Student: The bulk correlation length diverges as |t|^(−ν), with an amplitude that depends on the lattice. I don't see how the correlation length of a strip can escape such a factor.

Lecturer: Fix the conventions first. Take a d-dimensional lattice, infinite in one direction and periodic with width L in the others, with lengths in lattice spacings. Our example is the three-state Potts model on the square lattice, with spins s = 0, 1, 2 and weight

exp[K Σ δ(sᵢ,sⱼ) + h Σ (δ(sᵢ,0) − 1/3)],

summed over nearest-neighbour bonds and over sites respectively. K is inversely proportional to temperature, so locating Kc locates Tc. Put t = (K − Kc)/Kc. If λ₀ and λ₁ are the two largest eigenvalues of the row-to-row transfer matrix W, the slowest correlations decay as (λ₁/λ₀)^u at distance u along the strip, so

1/ξ_L = ln(λ₀/λ₁).  (1)

We assume a continuous transition. In the critical plane we normalise the spin field σ so that its correlation is r^(−2x). Comparison with the definition r^(−(d−2+η)) gives η = 2x for d = 2.

Student: What is the claim?

Lecturer: The Privman-Fisher form: as L → ∞ with both arguments fixed,

ξ_L = L S(C₁ t L^(1/ν), C₂ h L^(Δ/ν)).  (2)

Here Δ is the exponent in the bulk scaling variable h/|t|^Δ. The constants C₁ and C₂ depend on the lattice. The function S is shared by models with the same fixed point, geometry and boundary conditions, and no third constant stands in front. At h = 0 and K = Kc, two large widths L and M then obey

ξ_L/L = ξ_M/M,  (3)

1 + 1/ν = ln[(dξ_L/dK)/(dξ_M/dK)]/ln(L/M).  (4)

On periodic two-dimensional strips the common value is

ξ_L/L = 1/(2πx) = 1/(πη).  (5)

First route: blocking

Lecturer: Replace blocks of side b by single spins. Assume this step is local, so that the couplings change on the strip as they do in the bulk, and that it keeps the slowest modes. One row of blocks stands for b rows of spins, so the new eigenvalues satisfy λ₀^b = Bλ₀′ and λ₁^b = Bλ₁′, where B collects the fluctuations summed out.

Student: B depends on the lattice. There is your prefactor.

Lecturer: It cancels in the ratio in (1), which leaves ξ_L = b ξ′_(L/b). Near the fixed point, use scaling fields that blocking multiplies by powers of b. The two leading relevant fields are g_t = C₁t and g_h = C₂h to first order, with positive exponents y_t and y_h. Assume that any other relevant field vanishes at h = 0 and has exponent y < y_h. It enters through hL^y, which tends to zero as L → ∞ at fixed hL^y_h, so we omit it. Let g stand for the irrelevant fields, with leading exponent −ω < 0. Then

ξ_L(g_t, g_h, g) = b ξ_(L/b)(g_t b^y_t, g_h b^y_h, g b^(−ω)).  (6)

For infinite L, choosing b = |g_t|^(−1/y_t) identifies ν = 1/y_t and Δ = y_h/y_t. For finite L, block down to a fixed large reference width L₀, so that b = L/L₀:

ξ_L/L = (1/L₀) ξ_L₀(g_t (L/L₀)^y_t, g_h (L/L₀)^y_h, g (L/L₀)^(−ω)).

Let L → ∞ at fixed X = C₁tL^y_t and Y = C₂hL^y_h. Symmetry makes g_h vanish at h = 0, and the quadratic terms of the scaling fields drop out provided y_t < 2y_h. The third argument tends to zero. If the right side has a finite limit, it is

S(X,Y) = (1/L₀) ξ_L₀(X L₀^(−y_t), Y L₀^(−y_h), 0).

This is computed from the fixed point and its two leading relevant directions. The starting lattice enters through C₁ and C₂ alone, which is (2).

Student: You slipped in "if". Why should a vanishing coupling be harmless?

Lecturer: That is a premise. For a scalar φ⁴ model with short-range interactions, it is where d < 4 enters. Take this model at its Gaussian fixed point, where the quartic coupling g has exponent 4 − d. Keep the mode that is uniform over the cross-section A = L^(d−1). With no quadratic term its transfer Hamiltonian is

−½ A⁻¹ ∂²/∂φ² + gAφ⁴.

Substituting φ = (gA²)^(−1/6) ψ extracts the factor (g/A)^(1/3) from both terms. The gap 1/ξ_L is proportional to that factor, so in this model

ξ_L/L ∝ (g L^(4−d))^(−1/3).

For d > 4 the coupling flows to zero, yet the ratio diverges and retains g: the variable is dangerously irrelevant. For d < 4 the coupling grows away from the Gaussian point, and we assume that it reaches an interacting fixed point where the limit is finite.

Student: Even so, (2) contains Kc, which I don't know.

Lecturer: Set h = 0 and define a map K → K′ by

ξ_L(K)/L = ξ_M(K′)/M.

This is phenomenological renormalisation. Assume that the scaling limit can be differentiated and that ∂S/∂X is nonzero at the origin. Then equal values of S near the origin mean equal arguments, so t′ = (L/M)^(1/ν) t. The fixed point is t = 0, which is (3), and the slope there is (L/M)^(1/ν). Differentiating the definition gives the same slope as

dK′/dK = (M/L)(dξ_L/dK)/(dξ_M/dK).

Equate the two and take logarithms to obtain (4).

Student: None of this tells me the value of S(0,0).

Lecturer: For that, assume that in two dimensions the rescaling factor may vary with position, provided angles are preserved. Under such a conformal map each σ acquires the local scale factor to the power x. Map the plane ζ onto the strip by ζ = exp(2πw/L), with w = u + iv and v periodic with period L. The strip correlation is

G = |dζ/dw|₁^x |dζ/dw|₂^x |ζ₁ − ζ₂|^(−2x).

Put the points at w and 0. Since |dζ/dw| = (2π/L) exp(2πu/L) and |ζ − 1|² = exp(2πu/L)[2 cosh(2πu/L) − 2 cos(2πv/L)],

G = (2π/L)^(2x) [2 cosh(2πu/L) − 2 cos(2πv/L)]^(−x).  (7)

At large u this decays as exp(−2πxu/L). Assuming that the spin correlation is the slowest to decay, we obtain (5).

Second route: the spectrum on a ring

Student: You never constructed the blocking step. Can you do without it, and without mapping the plane?

Lecturer: In two dimensions, yes. Write W = exp(−H) and treat H as the Hamiltonian of a continuum theory on a ring of circumference L. By (1), 1/ξ_L is its lowest gap. Assume that the critical theory is unitary and conformally invariant, with velocity one. Its energy above the ground state |vac⟩ and its momentum are then

H₀ = (2π/L)(J₀ + J̄₀),  P = (2π/L)(J₀ − J̄₀),

where the conformal generators obey

[J₀, J±] = ±J±,  ½[J₋, J₊] = J₀,  J₋ = J₊†.

The barred generators form a second copy, commuting with the first, and all six annihilate |vac⟩. We take σ to be a spinless primary field, meaning that at the origin

[J±, σ] = [J₀, σ] ∓ pσ,  (8)

and likewise for the barred copy. The positive number p is so far unknown.

Student: Then you still have to connect p with the bulk exponent.

Lecturer: We sum the spectrum. Let |s⟩ be a normalised state at the bottom of a ladder, annihilated by both lowering operators, with a₀ = ⟨vac|σ|s⟩ nonzero. Sandwich the J₋ relation in (8) between ⟨vac| and |s⟩. The left side vanishes, so the J₀ eigenvalue of |s⟩ equals p, and so does its J̄₀ eigenvalue. Among degenerate ladders we choose the basis so that σ couples the vacuum to just one.

Now put |n⟩ = J₊ⁿ|s⟩ and aₙ = ⟨vac|σ|n⟩. The J₊ relation gives

aₙ₊₁ = (2p + n)aₙ.

Commuting J₋ through n + 1 raising operators gives J₋|n+1⟩ = (n + 1)(2p + n)|n⟩. With (2p)ₙ = 2p(2p + 1)…(2p + n − 1), we have aₙ = (2p)ₙa₀ and ⟨n|n⟩ = n!(2p)ₙ. Level n therefore carries the weight

|aₙ|²/⟨n|n⟩ = |a₀|²(2p)ₙ/n!.

Propagation by exp(−uH₀ − ivP), with u > 0, multiplies it by q^(p+n), where q = exp(−2πw/L). The binomial series sums (2p)ₙqⁿ/n! to (1 − q)^(−2p), and the barred ladder supplies the complex conjugate. Hence

G = |a₀|² |q|^(2p) |1 − q|^(−4p).

For |w| ≪ L this becomes |a₀|²(2π|w|/L)^(−4p), which must match the bulk law |w|^(−2x). Thus p = x/2 and |a₀| = (2π/L)^x, and we recover (7). If σ is the nonconstant field of lowest dimension, |s⟩ is a lowest excited state, with gap (2π/L)·2p = 2πx/L. That is (5).

Student: That is a single temperature. Where is the scaling function?

Lecturer: Add the two leading relevant perturbations, with ε the energy field of dimension x_ε, normalised like σ:

H = H₀ − C₁t ∫ε dv − C₂h ∫σ dv.

Assume that all other perturbations can be dropped in the scaling limit and the lattice cutoff removed. The critical theory then has no length besides L, so matrix elements of ε and σ are L^(−x_ε) and L^(−x) times pure numbers, as a₀ illustrates. The operators V_ε = L^(x_ε−1) ∫ε dv and V_σ = L^(x−1) ∫σ dv are therefore independent of L, and

LH = 2π(J₀ + J̄₀) − C₁t L^(2−x_ε) V_ε − C₂h L^(2−x) V_σ.  (9)

The gap of this operator is L/ξ_L. It depends on the two displayed coefficients and on operators fixed by the critical theory. Call its reciprocal S.

On the disordered side ξ_L must become independent of L at large width, which forces ξ ∝ |t|^(−1/(2−x_ε)). So 1/ν = 2 − x_ε. Eliminating L between the two coefficients gives Δ/ν = 2 − x, and we have (2) again.

Student: And the derivative formula?

Lecturer: Apply first-order perturbation theory to (9) at h = 0. The field ε is symmetric under permutations of the Potts states, so it does not split the degenerate spin levels. With m = ⟨s|V_ε|s⟩ − ⟨vac|V_ε|vac⟩, assumed nonzero,

L/ξ_L = 2πx − m C₁t L^(1/ν) + O(t²).

Curves for different widths cross at t = 0, which is (3). At the crossing,

dξ_L/dK = m C₁ L^(1+1/ν)/[Kc (2πx)²].

In the ratio for two widths everything cancels except (L/M)^(1+1/ν), which is (4).

Three-state Potts strips

Student: I want to see that on a lattice.

Lecturer: Take as given x = 2/15, x_ε = 4/5 and the self-dual critical coupling Kc = ln(1 + √3) = 1.005. Then η = 4/15, ν = 5/6 = 0.833 and Δ = 14/9, and (5) predicts ξ_L/L = 15/(4π) = 1.194. At h = 0 the transfer matrix between periodic rows s and s′ is

W(s,s′) = exp[K Σᵢ (δ(sᵢ,s′ᵢ) + ½δ(sᵢ,sᵢ₊₁) + ½δ(s′ᵢ,s′ᵢ₊₁))].

Diagonalising it at Kc gives ξ_L/L = 1.022, 1.089 and 1.128 for L = 2, 3 and 4, rising toward the prediction. Without using Kc, we can solve (3) and evaluate (4) at the crossing, taking slopes by central differences:

Widths 3 and 2: K = 0.962, ν = 0.803.
Widths 4 and 3: K = 0.984, ν = 0.811.

Student: The second crossing is closer, but both miss Kc.

Lecturer: Equation (3) holds in the limit of large widths. If the right side of (6) is differentiable in its third argument, ξ_L/L contains a term proportional to gL^(−ω). The crossing balances t(L^(1/ν) − M^(1/ν)) against a constant times g(L^(−ω) − M^(−ω)). At fixed L/M its displacement is therefore proportional to L^(−ω−1/ν), which tends to zero.

The crossing moves toward Kc as the strips widen, from K = 0.962 for widths 2 and 3 to K = 0.984 for widths 3 and 4. The curves are ξ_L/L against K from the three-state Potts transfer matrix at h = 0, and the wider the strip, the steeper its curve. For large widths, (3) and (5) predict that they cross where the two marked lines meet, at Kc = 1.005 and 1/(πη) = 1.194.

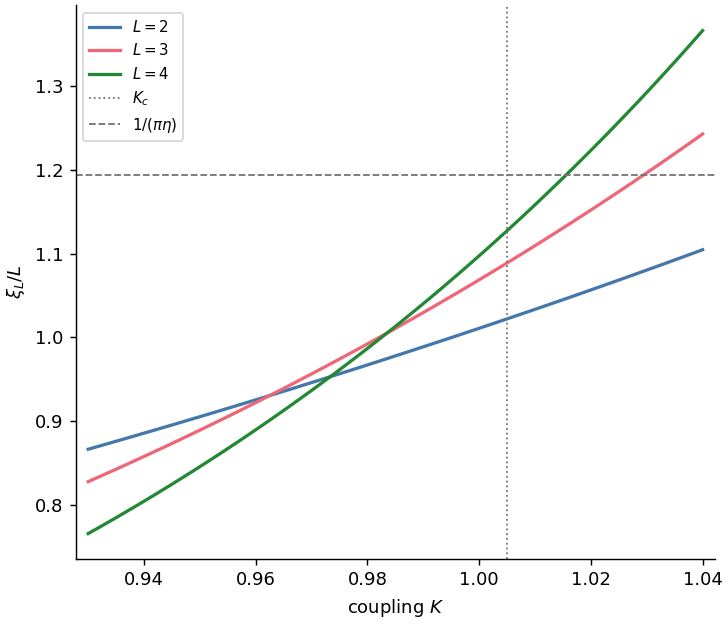

What each route assumes

Student: So what have I had to accept?

Lecturer: For both routes: a continuous transition, periodic boundaries, two leading relevant fields (any other relevant field vanishing at h = 0 and having an exponent below Δ/ν), equivalent length scales along and across the strip, and a nonzero thermal slope of S at the origin.

The first route assumes a local blocking step that keeps the slowest modes, smooth scaling fields with y_t < 2y_h, and a finite, differentiable limit as the irrelevant fields vanish. These give (2), (3) and (4) in any dimension where they hold, without conformal symmetry. For (5) it adds that d = 2 and that the spin correlation is conformally covariant and the slowest to decay.

The second route assumes d = 2 from the start, a unitary conformal theory with σ as its lowest nonconstant primary field, and perturbations that need no cutoff. It uses no blocking step, and it expresses the exponents through field dimensions: 1/ν = 2 − x_ε and Δ/ν = 2 − x.

Student: Then they do share a premise for the amplitude.

Lecturer: Yes, conformal symmetry. The first route applies it to a correlation function and reads off the decay. The second applies it to the states and matches their sum to the bulk power law. Both give ξ_L/L = 1/(πη).